Quadratic lowering of the perpendicular barrier by spin torque

Claim. A current I = i Ic0 with 0 < i < 1 acts on a uniaxial perpendicular macrospin through an effective potential in the polar angle θ, and the barrier for escape from the state it destabilises is

  Δ_I = Δ (1 − i)²  in units of kT,  Δ = KV/kT.

By "barrier" I mean the coefficient in the exponent of the mean escape time: (1/Δ) ln(escape time × fixed rate) → (1 − i)² as Δ → ∞ at fixed i.

Premises and signs

The free layer has volume V, magnetisation Ms, and one direction m (unit vector). I write x = m·z = cos θ. The energy is E = KV(1 − x²), where K includes the demagnetising contribution. The field derived from E is B_k x z with B_k = 2(K/Ms). With γ > 0 the equation of motion without noise is

  dm/dt = −γB_k x (m×z) + α m×dm/dt + αγB_k i m×(m×z).

The last term is the damping-like spin torque. Its efficiency does not depend on θ, so its strength is proportional to I. The sign of I is chosen so that I > 0 destabilises θ = 0.

I remove dm/dt from the right-hand side. Let u = m×z and write the equation as dm/dt − α m×dm/dt = γB_k R, with R = −x u + αi m×u. Since dm/dt is perpendicular to m, crossing with m and substituting back gives (1 + α²) dm/dt = γB_k (R + α m×R). Using m×(m×u) = −u,

  (1 + α²) dm/dt = −γB_k [(x + α²i) u + α(x − i) m×u].

The vector u is azimuthal, and the z component of m×u = x m − z is x² − 1. Therefore

  dx/dt = ν(1 − x²)(x − i),  dθ/dt = −ν sin θ (cos θ − i),  ν = αγB_k/(1 + α²).

Near θ = 0 this reads dθ/dt = −ν(1 − i)θ, so i = 1 is the zero-temperature instability, as the definition of Ic0 requires. For 0 < i < 1 the noiseless motion returns to the pole from cos θ > i and runs to the opposite pole from cos θ < i. The dividing latitude is cos θs = i.

Route 1: probability density and mean escape time

Isotropic thermal-field noise makes m diffuse isotropically on the sphere, with some coefficient D. Equal steps in x are equal areas, so for an axially symmetric density P(x,t) the Fokker–Planck equation is

  ∂P/∂t = −∂/∂x [ν(1 − x²)(x − i)P − D(1 − x²) ∂P/∂x].

Precession has dropped out because its rate does not depend on the azimuth. At i = 0 the bracket must vanish for the Boltzmann density exp(Δx²). This fixes D = ν/(2Δ). I keep this D when the current is on.

With current, the bracket vanishes for

  P ∝ w(x) = exp[Δ(x − i)²].

Up to a constant, −ln w is the effective potential

  U(θ)/kT = Δ(sin²θ + 2i cos θ).

Its derivative is 2Δ sin θ (cos θ − i), so its maximum between the poles lies at θs. The height above the initial pole is

  U(θs)/kT − U(0)/kT = Δ(1 + i²) − 2iΔ = Δ(1 − i)².

This height of U at θs above the pole is plotted as the maximum of [U(θ) − U(0)]/kT between the pole and the equator, for five currents at fixed Δ = 59.2, the value of the junction treated below. As i grows, the maximum sinks and moves towards the pole. It follows the curve Δ(1 − cos θ)², which is the height Δ(1 − i)² with i = cos θs.

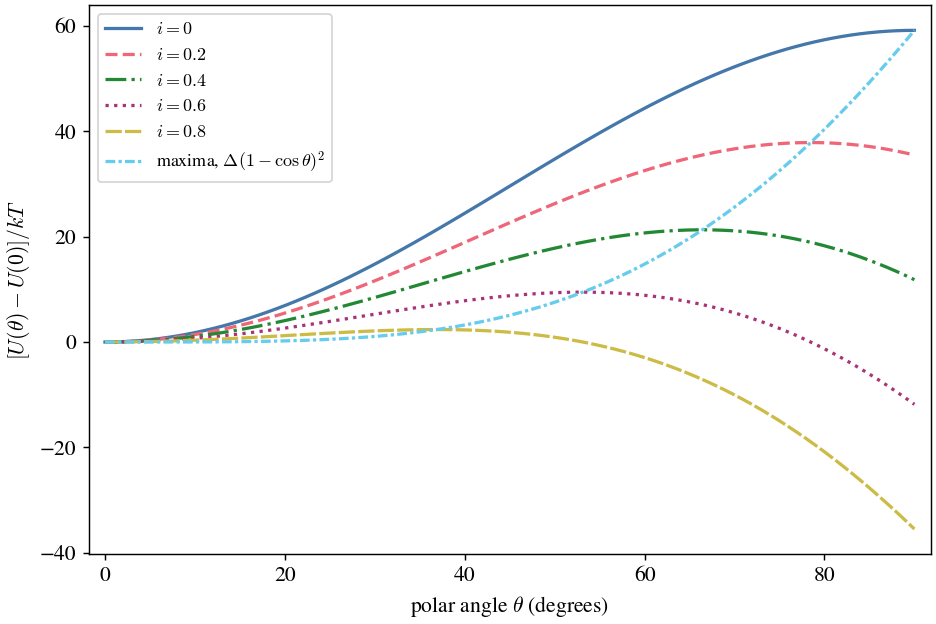

A height in U still has to be tied to a time. Let τ(x) be the mean time to reach the equator, x = 0, from a starting value x between 0 and 1. It obeys the adjoint equation

  ν(1 − x²)(x − i)τ′ + D[(1 − x²)τ′]′ = −1.

Because w′/w = 2Δ(x − i) = ν(x − i)/D, this is the same as

  D[(1 − x²) w τ′]′ = −w.

At the pole (1 − x²)wτ′ vanishes, and at the equator τ = 0. Two integrations give

  ντ(1) = 2Δ ∫₀¹ dx/(1 − x²) ∫ₓ¹ dy exp{Δ[(y − i)² − (x − i)²]}.

Now I look for the largest exponent on 0 ≤ x ≤ y ≤ 1. If y ≤ i, then x is at least as far from i as y is, and the exponent is not positive. If y > i, the square bracket is at most (1 − i)², reached at y = 1 and x = i. Laplace's method then gives

- from y near 1: exp[Δ(1 − i)²] / [2Δ(1 − i)];
- from x near i: √(π/Δ) / (1 − i²).

Multiplying these by 2Δ,

  ντ(1) → √(π/Δ) exp[Δ(1 − i)²] / [(1 − i)²(1 + i)]  as Δ → ∞.

The logarithm divided by Δ tends to (1 − i)². This is the claim.

Route 2: the cheapest thermal field history

Here I use neither a density nor a potential. I ask which thermal field b(t) can carry m out, and how improbable it is.

The fluctuation–dissipation relation for the Gilbert equation gives white Gaussian field components with

  ⟨b_j(t) b_k(t′)⟩ = 2Γ δ_jk δ(t − t′),  Γ = αkT/(γMsV).

In the weak-noise limit a history b(t) therefore carries the exponential weight exp(−S), with S = ∫|b|² dt/(4Γ).

The field adds to the explicit velocity a tangent vector

  g = −γ[m×b + α m×(m×b)]/(1 + α²).

A component of b along m has no effect, so the cheapest field has none. Inverting for transverse b gives

  γb = αg + m×g,  hence γ²|b|² = (1 + α²)|g|².

The cost of a path is thus

  S = (1 + α²)/(4γ²Γ) ∫ (g_θ² + g_φ²) dt.

The azimuth does not enter the polar drift. I set g_φ = 0 and let m precess freely. What remains is g_θ = dθ/dt + νF, with F(θ) = sin θ (cos θ − i). From the definitions of Γ, ν and B_k,

  (1 + α²)ν/(γ²Γ) = ν(1 + α²)MsV/(αγkT) = B_k MsV/kT = 2Δ.

So S = (Δ/2ν) ∫(dθ/dt + νF)² dt. I complete the square with the opposite sign:

  S = (Δ/2ν) ∫(dθ/dt − νF)² dt + 2Δ ∫F dθ.

The second integral depends on the endpoints alone. From the pole to θs it is

  2Δ ∫₀^θs sin θ (cos θ − i) dθ = Δ(1 − i)².

The first integral is not negative, so no path to θs costs less. The bound is approached by dθ/dt = +νF, the polar relaxation run backwards. The field that drives it is

  γb = 2νF (α θ̂ + φ̂),

whose azimuthal part is 1/α times its polar part.

To turn the cost into a time I apply the Freidlin–Wentzell exit theorem to a cap cos θ > c with i < c < 1. The noiseless motion points inward on the edge of this cap and leads to the pole from everywhere inside. The theorem says that the logarithm of the mean exit time, divided by Δ, tends to the least cost divided by Δ, which here is (1 − i)² − (c − i)². As c falls to i, this rises to (1 − i)².

Going past θs adds nothing to the exponent. In a strip of angular width δ around θs, F is of order δ, and a sweep at rate νδ costs of order Δδ², which vanishes with δ. Beyond the strip the drift carries m to the equator with b = 0. The barrier is again Δ(1 − i)².

A check on the minimisation: let θ grow uniformly from 0 to θs. Choosing the best sweep rate gives

  S_uniform = Δ{∫F dθ + [θs ∫F² dθ]^½}.

By the Cauchy–Schwarz inequality this is not below 2Δ∫F dθ, as it must be.

Numbers for a 40 nm junction

I treat a model free layer 40 nm in diameter at 300 K. The assumed parameters are thickness 1.5 nm, K = 1.3 × 10⁵ J/m³, Ms = 10⁶ A/m, α = 0.01 and g-factor 2, with γ = (g/2)(e/m_e). They give

- Δ = 59.2;
- B_k = 0.260 T and 1/ν = 2.19 ns;
- at i = 0.8: θs = 36.9 degrees and Δ(1 − i)² = 2.37.

The uniform sweep costs 2.49, above the minimum.

For the mean time I evaluate the double integral of route 1 without Laplace's method. The substitution y = x + (1 − x)s makes it regular:

  ντ(1) = 2Δ ∫₀¹ dx/(1 + x) ∫₀¹ ds exp{Δ(1 − x)s[(1 − x)s + 2(x − i)]}.

The result is τ(1) = 111 ns. The large-Δ formula gives 74.6 ns at the same parameters, which is lower. In ln[ντ(1)] = 3.93 the barrier accounts for 2.37; the rest belongs to the prefactor. At this current I therefore take the time from the integral and use the barrier as its leading exponent.

For a write pulse of length t_p = 2000 ns I can bound the chance that m never reaches the equator. The formula for τ′ is positive, so τ(1) is the longest mean time from any start in the upper hemisphere. By Markov's inequality, m survives an interval eτ(1) there with probability at most 1/e, wherever it starts. The pulse contains n = 6 complete intervals of this length, so

  P(no equator crossing during t_p) ≤ e⁻ⁿ = 0.00248.

This bounds failure to cross. It does not count returns after a crossing.

What each route assumes

Both routes assume a single macrospin, uniaxial energy about z, a torque along m×(m×z) with constant efficiency, constant current, 0 < i < 1, and thermal noise whose strength and temperature do not change with current.

Route 1 also assumes an axially symmetric density and isotropic diffusion on the sphere. It fixes D by demanding Boltzmann equilibrium at i = 0. Its double integral holds at any Δ > 0 under these premises; the reading as a barrier uses Δ → ∞.

Route 2 assumes white Gaussian field noise with the fluctuation–dissipation strength, and weak noise, Δ → ∞, from the outset. It follows individual paths with free azimuth and needs no symmetric density. It yields the exponent and the most probable escape field, but no prefactor.